# Why does a thicker metal line have more resistance at 60 GHz?

**Question.** A wide metal line runs above a metal plane and carries a current at 60 GHz. I expected its resistance per square to fall with thickness and then level off at the skin-effect value. When I solve for the field in the line, I get a minimum at a finite thickness instead. Where does the minimum come from, how does it scale with frequency and conductivity, and what simple laws hold for very thin and very thick lines? I would also like numbers for my frequency.

---

**Answer.** The minimum is real within the one-dimensional model. It lies at

$$t_{\rm opt}=\frac{\pi}{2}\,\delta,\qquad \delta=\sqrt{\frac{2}{\omega\mu\sigma}},\qquad R_{\min}=\frac{\tanh(\pi/2)}{\sigma\delta},$$

where $\sigma$ is the conductivity, $\mu$ the permeability and $\delta$ the skin depth. The factor $\tanh(\pi/2)$ is 0.917, so the best line has 8.28 % less resistance than a very thick one.

## Premises and field solution

The line fills $0<z<t$, with the plane below it. Its width is taken as infinite, the fields depend on $z$ alone, Ohm's law is local, and displacement current inside the metal is dropped. Line and plane carry equal and opposite currents, so the magnetic field is confined between them. It equals $K$, the line current per width, at the lower face and zero at the upper face.

With complex amplitudes (peak values) and time factor $e^{j\omega\tau}$, the laws of Ampère, Faraday and Ohm read

$$J=-H',\qquad E'=-j\omega\mu H,\qquad J=\sigma E .$$

They combine to $H''=\gamma^2H$ with $\gamma=(1+j)/\delta$. The boundary values $H(0)=K$ and $H(t)=0$ give

$$H=K\,\frac{\sinh\gamma(t-z)}{\sinh\gamma t},\qquad J=K\gamma\,\frac{\cosh\gamma(t-z)}{\sinh\gamma t}.$$

The impedance per square is $Z=E(0)/K=(\gamma/\sigma)\coth\gamma t$. No power leaves through the upper face, where $H=0$, so the dissipated power per area is $\tfrac12R|K|^2$ with $R=\mathrm{Re}\,Z$. Setting $x=t/\delta$,

$$R=\frac{F(x)}{\sigma\delta},\qquad F(x)=\frac{\sinh2x+\sin2x}{\cosh2x-\cos2x}.$$

The gap between line and plane does not appear, because $K$ fixes the field at the lower face whatever the gap is.

## What dimensional analysis gives

The quantities are $R,\sigma,\mu,\omega,t$. Their units can be built from three independent ones: ohm, metre and second. Five quantities and three units leave two dimensionless groups:

$$R\sigma t=\Phi(\Omega),\qquad \Omega=\omega\mu\sigma t^2=2x^2 .$$

Three consequences follow before $\Phi$ is known.

- Frequency and permeability act through their product alone.
- If $R$ stops depending on $t$ in thick metal, then $\Phi\propto\sqrt\Omega$ and $R\propto\sqrt{\omega\mu/\sigma}$.
- If an optimum thickness exists, it sits at a fixed $\Omega$, so $t_{\rm opt}\propto(\omega\mu\sigma)^{-1/2}$.

The field solution supplies the fixed value, $\Omega=\pi^2/2$, as shown next.

## Why there is a minimum

Differentiate the impedance with respect to thickness and compare with the current density at the upper face, $J(t)=K\gamma/\sinh\gamma t$:

$$\frac{dZ}{dt}=-\frac{\gamma^2}{\sigma\sinh^2\gamma t}=-\frac{1}{\sigma}\left(\frac{J(t)}{K}\right)^2 .$$

This is a complex square, so phase matters. If $J(t)$ lags the total current by an angle $\varphi$, the real part is

$$\frac{dR}{dt}=-\frac{|J(t)|^2}{\sigma|K|^2}\cos2\varphi .$$

Extra metal at the upper face lowers $R$ while $\varphi<\pi/4$. It raises $R$ while the lag lies between $\pi/4$ and $3\pi/4$. In terms of $x$,

$$F'(x)=-\frac{4\sinh2x\,\sin2x}{(\cosh2x-\cos2x)^2}.$$

The stationary points are therefore $x=n\pi/2$ with $n=1,2,3,\dots$ Since $F'$ is negative for $0<2x<\pi$ and changes sign at each stationary point, odd $n$ gives minima and even $n$ gives maxima. Their heights are

$$F=\tanh\frac{n\pi}{2}\ (n\text{ odd}),\qquad F=\coth\frac{n\pi}{2}\ (n\text{ even}).$$

The function $\tanh$ increases, so the first minimum is the deepest. At that point $J(t)/K=(1-j)/[\delta\cosh(\pi/2)]$, which shows the lag of $\pi/4$ directly.

How does the resistance approach its thick-metal value as the line gets thicker? The plot shows $F=R\sigma\delta$ against $t/\delta$, with frequency, conductivity and permeability held fixed. The curve drops below the thick-metal value, reaches its minimum of 0.917 at $t=\pi\delta/2$, and then climbs back, while the later extrema are barely visible.

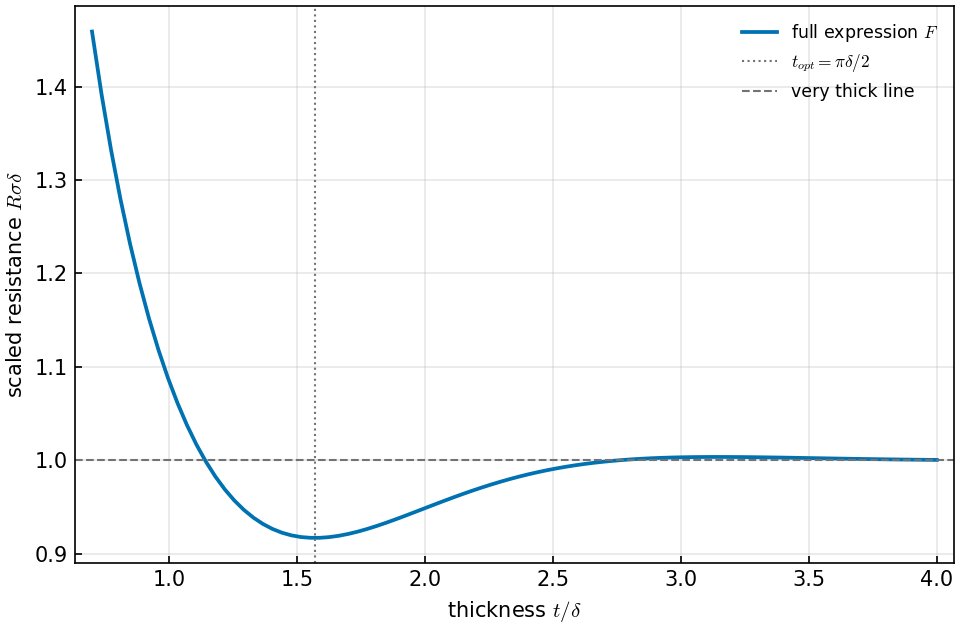

## Thin metal: $t\ll\delta$

Use the partial-fraction series $y\coth y=1+2\sum_{n\ge1}y^2/(y^2+n^2\pi^2)$ with $y=\gamma t$, so that $y^2=j\Omega$. Its real part is

$$R\sigma t=1+2\sum_{n=1}^{\infty}\frac{\Omega^2}{\Omega^2+n^4\pi^4}.$$

For small $\Omega$ the sum $\sum n^{-4}=\pi^4/90$ gives the leading correction:

$$R\simeq\frac{1}{\sigma t}\left(1+\frac{\Omega^2}{45}\right)=\frac{1}{\sigma t}+\frac{\mu^2\omega^2\sigma t^3}{45}.$$

The first term is the direct-current resistance, which falls with $t$. The second is the loss from current redistribution, which grows as $t^3$. Their competition already produces a minimum. In scaled form the two terms are $1/x+4x^3/45$, and setting the derivative to zero gives $x^4=15/4$, or $x=$ 1.39. The true position is $\pi/2=$ 1.57. The two-term law thus finds the right scale and places the minimum too low in thickness.

## Thick metal: $t\gg\delta$

Expand $\coth y=1+2\sum_{n\ge1}e^{-2ny}$ and keep the first exponential:

$$F\simeq1+2e^{-2x}(\cos2x+\sin2x)=1+2\sqrt2\,e^{-2x}\cos\!\left(2x-\frac{\pi}{4}\right).$$

The approach to the thick-metal value is an exponentially damped oscillation. The derivative of the correction is $-8e^{-2x}\sin2x$, so this truncated form has its stationary points at the same $x=n\pi/2$ as the full function. At the first minimum it gives $F\simeq1-2e^{-\pi}=$ 0.914, against 0.917 from the full expression.

## One parameter at a time

| Varied, others fixed | Small value | Large value | Between |
|---|---|---|---|
| thickness $t$ | $R\propto t^{-1}$ | constant | minimum at $\pi\delta/2$ |
| frequency $\omega$ (or $\mu$) | constant | $R\propto\omega^{1/2}$ | steady rise |
| conductivity $\sigma$ | $R\propto\sigma^{-1}$ | $R\propto\sigma^{-1/2}$ | steady fall |

The leading corrections are those above: relative size $\Omega^2/45$ on the small side, and $2\sqrt2\,e^{-2x}\cos(2x-\pi/4)$ with $x=\sqrt{\Omega/2}$ on the large side.

**Frequency.** Every term of the series for $R\sigma t$ rises with $\Omega$. At fixed thickness and conductivity, $R$ therefore has no minimum in frequency.

**Conductivity.** Write $R=\tfrac12\omega\mu t\,F/x$. This falls with $\sigma$ if $xF'<F$. For $2x\le\pi$ that holds because $F'\le0$. For $u=2x>\pi$ it is enough that

$$\frac{2u\sinh u}{(\cosh u-1)(\sinh u-1)}<1 .$$

The left side is the product of $2u/(\cosh u-1)$ and $\sinh u/(\sinh u-1)$, which both decrease. It starts at 0.649 for $u=\pi$, so the condition holds throughout. Better metal lowers $R$ at any fixed thickness, even though its optimum thickness is smaller.

## Where the crossovers lie

The leading laws $1/(\sigma t)$ and $1/(\sigma\delta)$ meet at $t=\delta$, that is $\Omega=2$. Solved for each parameter in turn, the crossover is

$$t_\times=\sqrt{\frac{2}{\omega\mu\sigma}},\qquad \omega_\times=\frac{2}{\mu\sigma t^2},\qquad \sigma_\times=\frac{2}{\omega\mu t^2}.$$

A second boundary marks where a finite line beats very thick metal. The condition $F<1$ reduces to $\sin2x+\cos2x<e^{-2x}$. Its first window runs from $x=$ 1.14 to $x=$ 2.75, and the optimum lies inside.

Near the optimum, a second-order expansion with $t=t_{\rm opt}(1+\epsilon)$ gives

$$\frac{R}{R_{\min}}\simeq1+\frac{\pi^2}{1+\cosh\pi}\,\epsilon^2 .$$

The coefficient is 0.784.

## Numbers at 60 GHz

Take a model metal line with an assumed conductivity of 10⁷ S/m and an assumed permeability $\mu=\mu_0$. The results below belong to this model.

- Skin depth: 650 nm.
- Optimum thickness: 1020 nm.
- Thick-metal resistance: 0.154 Ω per square.
- Resistance at the optimum: 0.141 Ω per square.
- Direct-current resistance of that same optimum line: 0.0980 Ω per square.

The ratio of the last two is $(\pi/2)\tanh(\pi/2)=$ 1.44. The optimum line is thus past the direct-current regime. If its thickness is kept and the frequency lowered, the crossover comes at 24.3 GHz. If the frequency is kept and the conductivity lowered instead, it comes at 4.05 × 10⁶ S/m.

The next table compares the full expression with the two corrected laws. All resistances are in Ω per square.

| $t$ (nm) | $t/\delta$ | Full | Thin law | Thick law |
|---|---|---|---|---|
| 300 | 0.462 | 0.335 | 0.335 | 0.325 |
| 600 | 0.923 | 0.177 | 0.177 | 0.187 |
| 1020 | 1.57 | 0.141 | 0.151 | 0.141 |
| 2000 | 3.08 | 0.154 | 0.449 | 0.154 |

The thin law is the closer one in the first two rows, and the thick law in the last two.

A line 10 % thinner than the optimum has 0.927 % more resistance than the minimum. One that is 10 % thicker has 0.654 % more. Of these two errors, the thin side costs more.

**The return path.** The plane also sees the field $K$ on one face. If it is very thick and made of the same metal, it adds $1/(\sigma\delta)$, which does not depend on the line's thickness. The optimum stays at $\pi\delta/2$, but the loop resistance relative to a very thick line becomes $\tfrac12[1+\tanh(\pi/2)]=$ 0.959. For the complete loop, the saving is therefore 4.14 %, half of the line's own.